## Metastable orbital occupations in DFT+U and occupation-matrix control

### Model and result

Take one cation site of an FeO layer in an oxide memory stack. The model assumes six $d$ electrons: five fill the majority-spin shell and the sixth occupies a minority-spin $t_{2g}$ orbital. For each spin, $n$ is the Hermitian occupation matrix in $2l+1$ orthonormal orbitals, with eigenvalues between 0 and 1. The energy of one spin channel is

$$E(n)=\mathrm{Tr}(hn)+E_U(n),\qquad E_U(n)=\frac U2\,\mathrm{Tr}[n(1-n)],\qquad U>0,$$

where $h$ is a fixed Hermitian matrix, diagonal in the chosen orbitals, and $N=\mathrm{Tr}\,n$ is a fixed integer. The full majority shell has $n=1$ and $E_U=0$, so the minority channel alone is treated below.

Let orbitals 1 and 2 of the $t_{2g}$ set have levels $0$ and $D>0$, with the other orbitals held empty. A transfer $x$ from orbital 1 to orbital 2 gives $n=\mathrm{diag}(1-x,\,x)$ with $0\le x\le1$. The right filling is $x=0$ and the wrong one is $x=1$. The following will be derived twice.

1. The potential is $V=U(\tfrac12-n)$, and $E_U$ is concave.
2. Among diagonal occupation matrices, the wrong filling is a local minimum if and only if $U>D$. The barrier for leaving it is $(U-D)^2/(4U)$.
3. Among all occupation matrices, the wrong filling is not a local minimum: a coherent rotation of the occupied orbital lowers the energy.
4. The diagonal integer starts number $\binom{2l+1}{N}$ per spin.

The restriction in item 2 can come from symmetry. Assume that the site has twofold rotation axes along $x$, $y$ and $z$. Rotation about $z$ leaves $d_{xy}$ unchanged and reverses $d_{yz}$ and $d_{xz}$; the other two axes act correspondingly. Any two $t_{2g}$ orbitals therefore differ in sign under some rotation, and an occupation matrix invariant under all three rotations has no off-diagonal element between them.

### Route 1: the energy along paths of occupation matrices

**Potential and curvature.** For a Hermitian change $\delta$, direct expansion gives

$$E_U(n+\delta)-E_U(n)=\mathrm{Tr}\!\left[U\left(\tfrac12-n\right)\delta\right]-\frac U2\,\mathrm{Tr}\,\delta^2 .$$

The linear term identifies $V=U(\tfrac12-n)$. Since $\mathrm{Tr}\,\delta^2>0$ for $\delta\neq0$, the quadratic term is negative and $E_U$ is strictly concave.

**Diagonal transfer.** Each of the two orbitals contributes $\tfrac U2x(1-x)$, so

$$E(x)=Dx+Ux(1-x),\qquad E'(x)=D+U(1-2x),\qquad E''(x)=-2U .$$

At the wrong filling $E'(1)=D-U$. If $U>D$, the energy rises as $x$ decreases from 1, and $x=1$ is a local minimum at the edge of the allowed interval. If $U<D$, the energy falls. If $U=D$, the slope vanishes and the negative curvature makes the energy fall. The condition is therefore $U>D$.

For $U>D$ the slope vanishes inside the interval at

$$x^*=\frac{U+D}{2U},\qquad E(x^*)=\frac{(U+D)^2}{4U}.$$

Subtracting $E(1)=D$ gives the barrier

$$B=\frac{(U+D)^2}{4U}-D=\frac{(U-D)^2}{4U}.$$

**Coherent rotation.** Now occupy the single orbital $\cos\theta\,|2\rangle+\sin\theta\,|1\rangle$. Its occupation matrix is a projector, $n^2=n$, so $E_U=0$ for every $\theta$ and

$$E(\theta)=D\cos^2\theta .$$

This decreases from $D$ as soon as $\theta$ leaves zero. The wrong filling is thus unstable once off-diagonal elements are allowed, whatever the ratio $U/D$.

The coherent rotation is plotted together with the diagonal transfer, as energy against the occupation $x$ of orbital 2 (for the rotation, $x=\cos^2\theta$), with assumed values $U=$ 4 eV and $D=$ 0.2 eV. From the wrong filling at $x=1$, the diagonal path first climbs to the barrier top at $x^*$, whereas the rotation runs downhill all the way to the right filling at $x=0$.

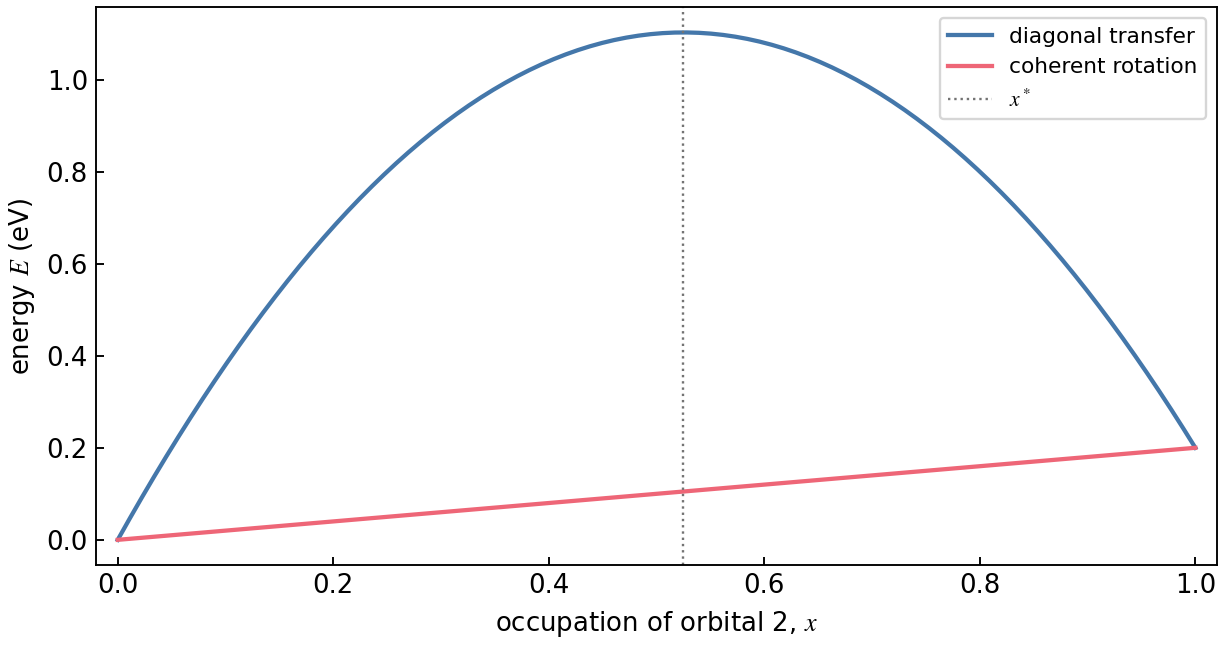

**Number of starts.** Consider a diagonal $n$ with a fractional occupation. Because $N$ is an integer, at least two occupations are fractional, and charge can move between them in either direction. The second derivative along this transfer is $-2U$, so such a point is no minimum. Minima among diagonal matrices therefore have occupations 0 or 1. Choosing the $N$ filled orbitals gives $\binom{2l+1}{N}$ candidates.

A transfer from filled orbital $i$ to empty orbital $j$ has initial slope $h_j-h_i+U$. A candidate is a local minimum among diagonal matrices precisely when all these slopes are positive: every allowed diagonal displacement is a sum of such transfers, and a zero slope is followed by negative curvature.

### Route 2: an auxiliary control matrix

**Potential and concavity.** Introduce a second Hermitian matrix $m$ and define

$$F(n,m)=E(n)+\frac U2\mathrm{Tr}(m-n)^2=\mathrm{Tr}\!\left[\left(h+\tfrac U2-Um\right)n\right]+\frac U2\mathrm{Tr}\,m^2 .$$

The terms quadratic in $n$ have cancelled. Since the added square is nonnegative and vanishes at $m=n$, $E(n)=\min_mF(n,m)$. A minimum of functions affine in $n$ is concave; as $\mathrm{Tr}(hn)$ is linear, $E_U$ is concave too. The affine function with $m=n$ touches $E$ from above, so the two have the same slope there. Its part beyond $h$ is $V=U(\tfrac12-n)$.

**Two parabolas.** For fixed $m$, minimising $F$ over $n$ means filling the lowest $N$ eigenstates of $h+\tfrac U2-Um$. Call the result $G(m)$. With $m=\mathrm{diag}(1-y,y)$ and one electron, filling orbital 1 or orbital 2 gives respectively

$$G_1(y)=Uy^2,\qquad G_2(y)=D+U(1-y)^2,\qquad G=\min(G_1,G_2).$$

The curves cross at $y^*=(U+D)/(2U)$. For $U>D$ this lies below 1, so $G=G_2$ near $y=1$ and $G$ has a strict local minimum there. Since $E(y)\ge G(y)$ and $E(1)=G(1)=D$, the wrong filling is also a local minimum of $E$ among diagonal matrices. For $U\le D$, setting $m=\mathrm{diag}(0,1)$ gives

$$E(x)=D-(D-U)(1-x)-U(1-x)^2<D\qquad(x<1),$$

so it is not.

At $y=y^*$ the affine function $F$ has equal values at $x=0$ and $x=1$ and is constant in $x$. Removing the added square yields

$$E(x)=U{y^*}^2-U(x-y^*)^2 .$$

The top of the barrier is the crossing point. Measured from the minimum of $G_2$, its height is

$$B=U(1-y^*)^2=\frac{(U-D)^2}{4U}.$$

**Tilted control matrix.** Let $U>D$ and let $m$ project onto $\cos\theta\,|2\rangle+\sin\theta\,|1\rangle$. The lower eigenvalue of the resulting two-by-two matrix gives

$$G(\theta)=\frac{U+D}2-\frac12\sqrt{U^2+D^2-2UD\cos2\theta}.$$

This equals $D$ at $\theta=0$ and decreases for small $\theta\neq0$. The occupied eigenstate has tilt $\theta'$ with

$$\tan2\theta'=\frac{U\sin2\theta}{U\cos2\theta-D},\qquad \theta'=\frac{U}{U-D}\,\theta\quad\text{to first order}.$$

Its energy satisfies $E\le G(\theta)<D$, and $\theta'\to0$ as $\theta\to0$. States arbitrarily close to the wrong filling therefore lie below it. For $U\le D$ the diagonal transfer above already supplies such states.

**Number of starts.** A diagonal projector assigns each orbital a factor $1$ if empty or $z$ if filled. The number with $N$ electrons is the coefficient of $z^N$ in $(1+z)^{2l+1}$, which is $\binom{2l+1}{N}$.

### Occupation-matrix control in the model

The matrix $m$ is the control variable. For each diagonal start, hold $m$ fixed in the potential $U(\tfrac12-m)$, fill the lowest states, then release the constraint by setting $m=n$ at each iteration. Compare the energies $E$ of the released solutions.

For one electron in the $d$ shell there are $\binom51=5$ starts, of which $\binom31=3$ place it in $t_{2g}$. The list contains the global minimum of the model: a concave function on the convex set of allowed matrices attains its minimum at a projector, where $E=\mathrm{Tr}(hn)$, and filling the $N$ lowest levels of $h$ minimises this trace.

Assume $U=$ 4 eV and $D=$ 0.2 eV. The diagonal barrier for leaving the wrong filling is then 0.902 eV. With diagonal $m$, a start with $y$ above $y^*=$ 0.525 goes to the wrong filling, and one below it goes to the right filling.

A diagonal start stays diagonal under the iteration, so it cannot reveal the rotational instability. Adding a small off-diagonal element to $m$ does. Under the first-order map, each iteration multiplies the tilt by 1.053, and tenfold growth corresponds to 44.9 iterations. A small change per iteration is therefore no proof of stability.

### What each route assumes

Both routes assume a fixed $h$ that is diagonal in the chosen orthonormal orbitals, $U>0$, a fixed integer electron number, and occupations between 0 and 1. The barrier further assumes a diagonal path between two orbitals with the others held empty.

**Route 1** assumes that fractional diagonal occupations and rotated orbitals are admissible states whose energy is $E(n)$. It needs no rule for iterating to self-consistency.

**Route 2** assumes that, at fixed $m$, the lowest eigenstates are filled without thermal smearing. Its growth factor also assumes $U>D$ and full replacement of $m$ by the new $n$ at each iteration, without damping or mixing.